# Stark shift of hydrogen-like C⁵⁺: which way does it move when one condition changes?

**Question**

A C⁵⁺ ion ($Z=6$) sits in a static uniform field of 10 V/nm. Its one electron is in the parabolic state $n=4$, $n_1=2$, $n_2=1$, $m=0$. I want to predict how the Stark shift responds when I change one thing and keep the rest:

1. reverse the field;
2. double the field;
3. replace the nucleus by boron's, $Z=5$;
4. take $|m|=2$ with the same $n$ and $n_1-n_2$;
5. take $n_1-n_2=3$ with the same $n$ and $m$.

Can the signs and sizes be seen before any numbers go in? And how can the algebra of SO(2,1) inside SO(4,2) give the second-order shift without a sum over the continuum?

---

**Answer**

Take a fixed point nucleus and a nonrelativistic electron without spin. I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The field points along $+z$, so the electron gains the energy $+Fz$. The quantum number $n_1$ belongs to $\xi=r+z$ and $n_2$ to $\eta=r-z$. With $k=n_1-n_2$ and $n=n_1+n_2+|m|+1$, the energy through second order in $F$ is

$$E=-\frac{Z^2}{2n^2}+\frac{3nk}{2Z}F-\frac{n^4}{16Z^4}\,B\,F^2,\qquad B=17n^2-3k^2-9m^2+19 .$$

I derive this first, then use it for your five changes.

## Why the sum is finite

Multiply the Schrödinger equation by $r$:

$$\left(\tfrac12 rp^2-Z-Er+Frz\right)\psi=0 .$$

Now tilt, that is, apply a dilatation $\mathbf r=\lambda\boldsymbol\rho$ with $E=-1/(2\lambda^2)$. After multiplication by $\lambda$, and with $\boldsymbol\rho$ renamed $\mathbf r$,

$$\left(T_3+f\,rz\right)\psi=Z\lambda\,\psi,\qquad f=F\lambda^3,$$

where

$$T_3=\tfrac12(rp^2+r),\quad T_1=\tfrac12(rp^2-r),\quad T_2=\mathbf r\cdot\mathbf p-i .$$

These span so(2,1), with $[T_1,T_2]=-iT_3$, $[T_2,T_3]=iT_1$, $[T_3,T_1]=iT_2$, and $r=T_3-T_1$. The dilatation is generated by $T_2$.

The field term also contains $z$, so one so(2,1) is not enough. Within so(4,2), the generators that commute with $L_z$ are spanned by $L_z$ and so(2,2) = so(2,1) ⊕ so(2,1). Parabolic coordinates display the two factors. For given $m$, the $\xi$ factor is

$$D_\xi=-2\,\partial_\xi\,\xi\,\partial_\xi+\frac{m^2}{2\xi},\qquad T_{3,1}^{\xi}=\tfrac12\left(D_\xi\pm\tfrac{\xi}{2}\right),\qquad T_2^\xi=-i\left(\xi\partial_\xi+\tfrac12\right),$$

with the upper sign for $T_3^\xi$. The $\eta$ factor has the same form, and $T_i=T_i^\xi+T_i^\eta$. Since $rz=(\xi^2-\eta^2)/4$, the problem separates into

$$T_3^\xi+fW_\xi\quad\text{and}\quad T_3^\eta-fW_\eta,\qquad W_\xi=\frac{\xi^2}{4}=(T_3^\xi-T_1^\xi)^2 .$$

The Sturmian functions $e^{-\xi/2}\xi^{|m|/2}L_{n_1}^{|m|}(\xi)$ are eigenfunctions of $T_3^\xi$ with eigenvalue $a=n_1+(|m|+1)/2$. They form a complete discrete set for the measure $d\xi$. The ladder operators $T_1^\xi\pm iT_2^\xi$ change $a$ by one, with squared matrix element

$$g_a^2=a(a+1)-c,\qquad c=\frac{m^2-1}{4},$$

for the step $a\to a+1$. Hence $W_\xi$ connects $a$ with $a$, $a\pm1$ and $a\pm2$. Four intermediate states at most enter at second order, and none is a continuum state.

## The two orders

The diagonal element gives the first order:

$$\langle a|W|a\rangle=a^2+\tfrac12(a^2-c)=\tfrac12(3a^2-c).$$

The upward elements are $-\tfrac12(2a+1)g_a$ and $\tfrac14g_ag_{a+1}$. The downward ones follow by Hermiticity. Because the unperturbed spacing is 1, the coefficient of $f^2$ is

$$-\left[\frac{(2a+1)^2g_a^2-(2a-1)^2g_{a-1}^2}{4}+\frac{g_a^2g_{a+1}^2-g_{a-1}^2g_{a-2}^2}{32}\right]=-\frac{a\,(68a^2-9m^2+19)}{16}.$$

Let $a_1,a_2$ be the eigenvalues for $\xi$ and $\eta$. Then $a_1+a_2=n$, $a_1-a_2=k$ and $a_1^3+a_2^3=n(n^2+3k^2)/4$. Adding both factors, with $f\to-f$ for $\eta$,

$$Z\lambda=n+\tfrac32nkf-\frac{n}{16}Sf^2,\qquad S=17n^2+51k^2-9m^2+19 .$$

This is not yet the energy, because $f$ contains $\lambda$. Put $\lambda=(n/Z)(1+x)$ and $f_0=Fn^3/Z^3$, so that $f=f_0(1+3x+\dots)$. Through second order,

$$x=\tfrac32kf_0+\left(\tfrac{27}{4}k^2-\tfrac{S}{16}\right)f_0^2 .$$

Insert this in $E=-\dfrac{Z^2}{2n^2}(1-2x+3x^2)$. The $k^2$ terms combine to $54k^2-51k^2=3k^2$, and the energy stated at the top follows.

## Predictions by reasoning

Write the shift as $\Delta=\delta_1-\delta_2$, where for your starting state

$$\delta_1=\frac{3nk}{2Z}F,\qquad \delta_2=\frac{n^4B}{16Z^4}F^2,\qquad s=\frac{\delta_2}{\delta_1}=\frac{n^3B}{24kZ^3}F .$$

If $s<1$, the level starts out shifted upward. Each change then has a definite signature.

**1. Reversed field.** The linear part changes sign and the quadratic part does not. The level drops below its field-free position, and by more than it was raised before:
$$\frac{\Delta'}{\Delta}=-\frac{1+s}{1-s}.$$

**2. Doubled field.** The linear part doubles, but the downward quadratic part quadruples. The shift therefore grows by less than a factor of 2:
$$\frac{\Delta'}{\Delta}=\frac{2-4s}{1-s}.$$
It grows at all if $s<1/3$.

**3. Smaller nuclear charge.** Scaling lengths by $1/Z$ turns the Hamiltonian into $Z^2$ times that of $Z=1$ in the field $F/Z^3$. The linear shift thus goes as $1/Z$ and the quadratic one as $1/Z^4$. With $q=6/5$,
$$\frac{\Delta'}{\Delta}=\frac{q-q^4s}{1-s}.$$
This is below $q$. It is above 1 if $s<1/(1+q+q^2+q^3)$. The upward shift then increases, but by less than the linear term alone suggests.

**4. Larger $|m|$ at fixed $n$ and $k$.** The new state has $n_1=1$, $n_2=0$. Both $a_1$ and $a_2$ stay the same, and $c$ cancels between the two factors at first order. The linear part therefore does not respond. The term $-9m^2$ lowers $B$ from 288 to 252, which removes $1/8$ of $\delta_2$. The level rises by $\delta_2/8$.

**5. Larger $k$ at fixed $n$ and $m$.** The new state has $n_1=3$, $n_2=0$. The linear part triples, while $B$ falls to 264, which is $11/12$ of its old value. The shift grows by more than a factor of 3:
$$\frac{\Delta'}{\Delta}=\frac{3-\tfrac{11}{12}s}{1-s}.$$

## The numbers

The atomic unit of field is $E_h/(ea_0)$, so your field is $F=$ 0.01945 in atomic units. For the starting state this gives

- $\delta_1=$ 529.2 meV,
- $\delta_2=$ 36.6 meV,
- $s=$ 0.0691,
- $\Delta=$ 492.6 meV.

The value of $s$ satisfies all the conditions above. For change 3 the bound is 0.186.

| Change | New shift (meV) | New shift / old shift |
|---|---:|---:|
| 1. Field reversed | -565.8 | -1.149 |
| 2. Field doubled | 912.0 | 1.851 |
| 3. $Z=6\to5$ | 559.1 | 1.135 |
| 4. $\lvert m\rvert=0\to2$ | 497.2 | 1.009 |
| 5. $k=1\to3$ | 1554.0 | 3.155 |

Changes 1 and 4 separate the two orders. Half the difference between the shifts in the original and reversed fields is $\delta_1$, and minus half their sum is $\delta_2$. Change 4 acts on the quadratic part alone.

How does the shift depend on the strength and direction of the field, and what does replacing carbon by boron change? The plot shows $\Delta$ through second order for $n=4$, $k=1$, $m=0$ with $Z=6$ and $Z=5$, together with the linear part alone for $Z=6$. The full carbon curve bends below its straight line on both sides, so a reversed field lowers the level by more than the original field raises it, while boron's shift is larger in size for either direction over the plotted range.

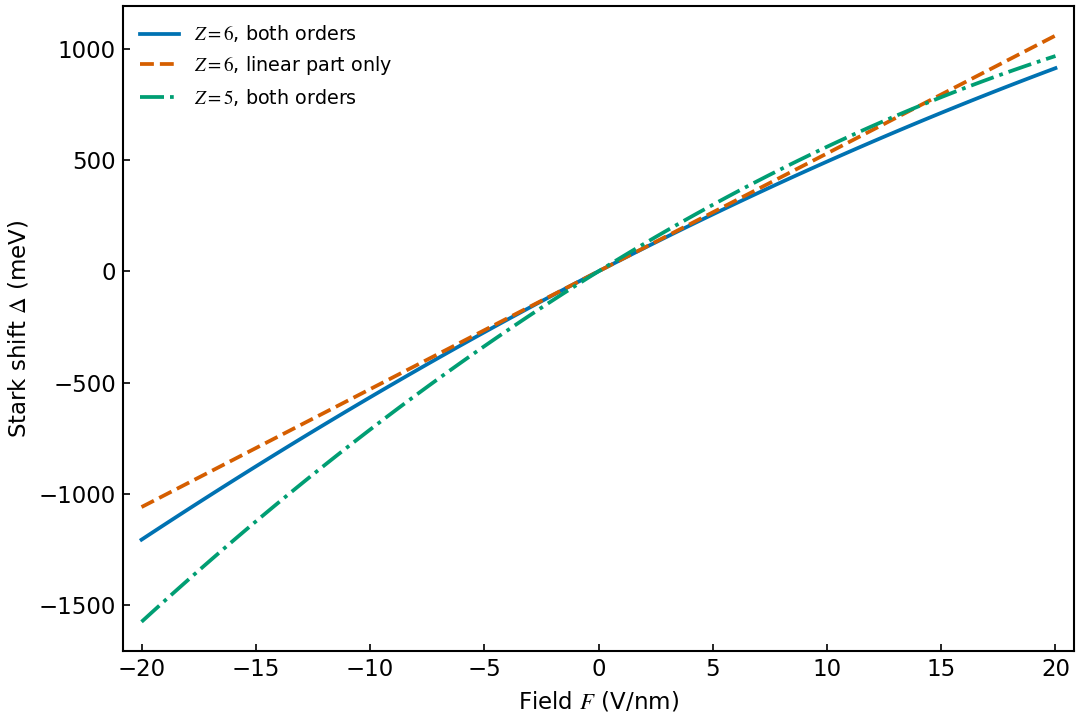

## The same changes in the ground state

For $n=1$, $k=m=0$, the linear term vanishes and $B=36$. The shift is

$$\Delta=-\frac{9}{4Z^4}F^2=-\tfrac12\alpha_{\rm p}F^2,\qquad \alpha_{\rm p}=\frac{9}{2Z^4}.$$

In your field, ground-state C⁵⁺ shifts by −0.0179 meV. Now the responses differ from those of the $n=4$ state:

- Reversing the field changes nothing.
- Doubling it multiplies the downward shift by 4.
- Going to $Z=5$ multiplies the downward shift by $(6/5)^4=$ 2.07, giving −0.0370 meV.

So the same replacement of carbon by boron pushes your $n=4$, $k=1$ level further up and the ground level further down. The first response is led by the permanent dipole, which scales as $1/Z$, and the second comes from the polarisability, which scales as $1/Z^4$.